The quantum Ito table and the Hudson–Parthasarathy equation

A system with Hamiltonian H couples through an operator L to a one-way bosonic field. The coupling is taken to have rotating-wave form and to be independent of frequency, and the field frequencies, counted from a carrier, extend over the whole real axis. We work in the interaction picture of the field and in the frame rotating at the carrier frequency. The annihilation operator b(t) of the part of the field that meets the system at time t obeys

[b(t), b†(s)] = δ(t − s),  [b(t), b(s)] = 0.

Define B(t) = ∫₀ᵗ b(s) ds and the forward increment dB = B(t + dt) − B(t). An operator is called adapted if, at time t, it acts as the identity on the field later than t. It therefore commutes with dB and dB†.

System and field start uncorrelated, with the field in vacuum unless a coherent amplitude is specified. In Problems 1 to 5 the system operators are bounded and have no explicit time dependence.

Problem 1. The Ito table

Divide [0, t] into N bins of width τ = t/N, with increments ΔB_k. Find which sums of products of two increments survive as N → ∞.

Solution. The commutator gives [ΔB_j, ΔB_k†] = τ δ_jk, so ΔB_k = √τ a_k with independent oscillators a_k. Let |Ψ⟩ be a normalized system state times the vacuum. Let F_k be the value at the start of bin k of a continuous adapted operator F, with norm at most C. Bin k is empty in F_k|Ψ⟩, so

Σ F_k ΔB_k ΔB_k†|Ψ⟩ = Σ F_k τ|Ψ⟩ → ∫₀ᵗ F ds |Ψ⟩,

Σ F_k ΔB_k† ΔB_k|Ψ⟩ = Σ F_k ΔB_k ΔB_k|Ψ⟩ = 0.

The terms of Σ F_k ΔB_k† ΔB_k†|Ψ⟩ are mutually orthogonal, because term k has two quanta in bin k and every earlier term has none there. Since a†²|0⟩ has squared norm 2, the squared norm of the sum is at most 2Nτ²C² = 2t²C²/N, which tends to zero.

The same argument bounds the squared norm of Σ F_k τ ΔB_k†|Ψ⟩ by t³C²/N². The sum Σ F_k τ ΔB_k|Ψ⟩ vanishes, and Σ F_k τ² has norm at most t²C/N. Under an integral, therefore,

dB dB† = dt,
dB† dB = dB dB = dB† dB† = 0,
dt dB = dt dB† = dt dt = 0.  (1)

A coherent state of bounded amplitude β(t) is a displaced vacuum, and the displacement turns dB into dB + β dt. The extra terms in any product contain dt times another increment and vanish. Thus (1) also holds on coherent states, whose span is dense.

Expanding the increment of a product of adapted operators gives the Ito rule

d(XY) = (dX)Y + X dY + dX dY,  (2)

in which the last term is evaluated with (1), keeping the order of the factors.

Problem 2. The form imposed by unitarity

Suppose that the joint propagator obeys dU = GU with U(0) = 1 and

G = L dB† + M dB + K dt,

where L, M and K are system operators. This premise excludes a term that scatters field quanta directly. Find the M and K for which U is unitary.

Solution. The adjoint is G† = L† dB + M† dB† + K† dt, and (1) gives G†G = L†L dt. By (2),

d(U†U) = U†(G + G† + G†G)U
= U†[(L + M†) dB† + (L† + M) dB + (K + K† + L†L) dt]U.

Between a coherent bra of amplitude β′ and a coherent ket of amplitude β, dB becomes β dt and dB† becomes β′* dt. The two amplitudes can be chosen independently, so the three coefficients must vanish separately:

M = −L†,  K + K† = −L†L.

The anti-Hermitian part of K remains free. Writing it as −iH/ħ with H Hermitian gives the Hudson–Parthasarathy equation

dU = [L dB† − L† dB − (½L†L + iH/ħ) dt]U.  (3)

Conversely, this G satisfies

G + G† + G†G = 0,  (4)

so U†U = 1. The product Z = UU† obeys the linear equation dZ = GZ + ZG† + GZG†. Since GG† = L†L dt as well, Z = 1 solves it. The uniqueness theorem for quantum stochastic equations with bounded coefficients then gives UU† = 1.

Problem 3. The Hamiltonian behind the equation

Take the total Hamiltonian H + iħ(Lb† − L†b), and let each bin interact with the system once, through the exponential of this Hamiltonian integrated over the bin:

W = exp(L ΔB† − L† ΔB − iHτ/ħ).

Show that the limit τ → 0 gives (3).

Solution. Each ΔB carries a factor √τ, so the expansion through order τ includes a square:

W − 1 = L ΔB† − L† ΔB − iHτ/ħ + ½(L² ΔB†² + L†² ΔB² − LL† ΔB†ΔB − L†L ΔBΔB†) + …

Acting on an empty bin, the remainder has norm at most a constant times τ^(3/2), so its sum over t/τ bins has norm at most a constant times √τ and tends to zero. By (1), the first three terms in the parentheses drop out and the fourth contributes −½L†L dt. Hence W − 1 becomes the G of (3). This identifies the L and H of Problem 2 with the coupling operator and the system Hamiltonian.

Problem 4. The motion of system operators

For a system operator X, write X_t = U†XU. Find dX_t and the equation for the reduced density matrix ρ.

Solution. Applying (2) twice gives

dX_t = U†(G†X + XG + G†XG)U.

The coefficient of dB is L†X − XL†, and that of dB† is XL − LX. The last term is G†XG = L†XL dt by (1). The increments commute with the adapted operator U, so

dX_t = (ℒ†X)_t dt + [L†, X]_t dB + dB† [X, L]_t,  (5)

with the adjoint Lindbladian

ℒ†X = (i/ħ)[H, X] + L†XL − ½(L†LX + XL†L).  (6)

In vacuum, dB annihilates the ket and dB† annihilates the bra, so d⟨X_t⟩/dt = ⟨(ℒ†X)_t⟩. Put ⟨X_t⟩ = Tr(ρX) and use the cyclic property of the trace. Since X is arbitrary,

dρ/dt = −(i/ħ)[H, ρ] + LρL† − ½(L†Lρ + ρL†L).

Problem 5. The output field

The field after the interaction is B_out(t) = U†(t)B(t)U(t). Find its increment and its Ito table.

Solution. The increment is

dB_out = U†[(1 + G†)(B + dB)(1 + G) − B]U.

B(t) commutes with system operators and with forward increments, hence with G. The terms containing B therefore combine into B(G + G† + G†G), which vanishes by (4). In the remaining terms, (1) gives dB G = L dt, G† dB = 0 and G† dB G = 0. Thus

dB_out = dB + L_t dt.  (7)

The term in dt contributes nothing to products of increments, so the output obeys the table (1). In particular, the homodyne record dY = dB_out + dB_out† satisfies (dY)² = dt, and for vacuum input its mean is ⟨L_t + L_t†⟩ dt.

Problem 6. A YIG magnon mode on a microwave line

Model the uniform magnon mode of an yttrium iron garnet (YIG) sphere as an oscillator of frequency ω_m, with [m, m†] = 1. It terminates a microwave line, so the output is the reflected wave. The line is channel 1, with L₁ = √κ₁ m. Internal loss is an independent channel 2 in vacuum, with L₂ = √κ₂ m. Take (5) to (7) to apply to these unbounded operators on states with finite moments of m†m.

The line carries a coherent drive at the carrier frequency ω_d, with constant real amplitude β and photon flux β² = P/(ħω_d). Then H = ħΩ m†m, where Ω = ω_m − ω_d. Find the steady magnon number and the reflection coefficient.

Evaluate them at resonance for P = 1.0 × 10⁻¹⁵ W, with the assumed parameters ω_m/2π = 10 GHz, κ₁/2π = 3 MHz and κ₂/2π = 1 MHz. All numerical results are those of this model.

Solution. Mixed products of increments from independent channels vanish by the argument of Problem 1, so dB_j dB_k† = δ_jk dt, where j and k now label channels. Each channel adds its own terms to (5) and (6).

Put κ = κ₁ + κ₂ and λ = κ/2 + iΩ. Then ℒ†m = −λm, [L_j†, m] = −√κ_j and [m, L_j] = 0, so

dm_t = −λ m_t dt − √κ₁ dB₁ − √κ₂ dB₂.

The solution is

m_t = e^(−λt) m − ∫₀ᵗ e^(−λ(t−s)) [√κ₁ dB₁(s) + √κ₂ dB₂(s)].  (8)

The noise terms preserve the commutator:

[m_t, m_t†] = e^(−κt) + κ ∫₀ᵗ e^(−κ(t−s)) ds = 1.

As t → ∞ the first term of (8) dies out. The integral acts on the input state as a number, with dB₁ → β ds and dB₂ → 0. The mode therefore settles into a coherent state, with amplitude and mean number

α = −√κ₁ β/λ,  n = |α|² = κ₁β²/(κ²/4 + Ω²).

By (7) the mean output amplitude is β + √κ₁ α = rβ, where

r = 1 − κ₁/(κ/2 + iΩ),  1 − |r|² = κ₁κ₂/(κ²/4 + Ω²).  (9)

It follows that (1 − |r|²)β² = κ₂n: the flux missing from the reflected wave equals the internal loss rate. The absorption line has full width κ at half maximum, and r vanishes at resonance if κ₁ = κ₂.

For the given drive, β² = 1.51 × 10⁸ s⁻¹ and n = 18.0. The linewidth is κ/2π = 4.0 MHz. At resonance r = −0.50, so the wave returns with reversed sign and a fraction 0.75 of its power is absorbed.

The plot below shows the reflected power fraction |r|² from (9) against the detuning, with κ₂/2π = 1 MHz held fixed, for the assumed coupling κ₁ = 3κ₂ and for two weaker ones. The dip widens as κ₁ grows, but it reaches zero only for κ₁ = κ₂. The couplings κ₁ = 3κ₂ and κ₁ = κ₂/3 give the same minimum, |r|² = 0.25, with opposite signs of r, so the depth alone does not tell which of the two rates is larger.

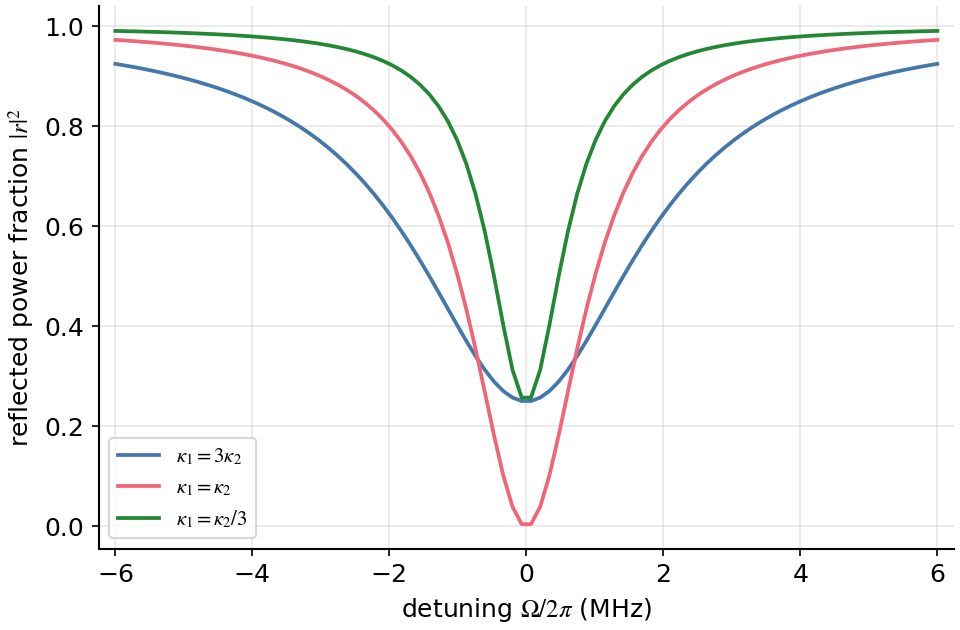

Problem 7. Reading out the magnon mode

The resonant drive of Problem 6 is switched off at a time now called t = 0. Find the photon flux in the line afterwards. Then find the mean and variance of the filtered homodyne signal

Q = ∫₀^∞ g dY,  g(t) = √κ e^(−κt/2).

Solution. Both inputs are now in vacuum. Equations (7) and (8) give the output flux

κ₁⟨m_t† m_t⟩ = κ₁n e^(−κt).

It starts at (2κ₁/κ)² = 2.25 times the former incident flux and decays with time constant 1/κ = 39.8 ns. Its integral is ηn = 13.5 photons, where η = κ₁/κ = 0.75.

Write Q = A + A† with A = ∫₀^∞ g dB_out. Define also the input modes A_j = ∫₀^∞ g dB_j, which obey [A_j, A_j†] = 1 because ∫₀^∞ g² dt = 1. Insert (8) with Ω = 0 into (7) and exchange the order of integration. The required integrals are

∫₀^∞ g(t) e^(−κt/2) dt = 1/√κ,

∫_s^∞ g(t) e^(−κ(t−s)/2) dt = g(s)/κ.

They give

A = √η m + (1 − η)A₁ − √(η(1 − η)) A₂.  (10)

The squared coefficients sum to 1, so [A, A†] = 1. The three modes on the right are uncorrelated, and A₁ and A₂ are in vacuum. For any initial magnon state, therefore,

⟨Q⟩ = √η ⟨m + m†⟩,  Var Q = η Var(m + m†) + 1 − η.

The filtered record thus measures the initial magnon quadrature with efficiency η, the fraction of the decay that goes into the line.

The coherent state prepared in Problem 6 has α = −√n and Var(m + m†) = 1. Hence ⟨Q⟩ = −2√(ηn) = −7.35 and Var Q = 1, and a single ring-down yields the signal-to-noise ratio ⟨Q⟩²/Var Q = 4ηn = 54.0.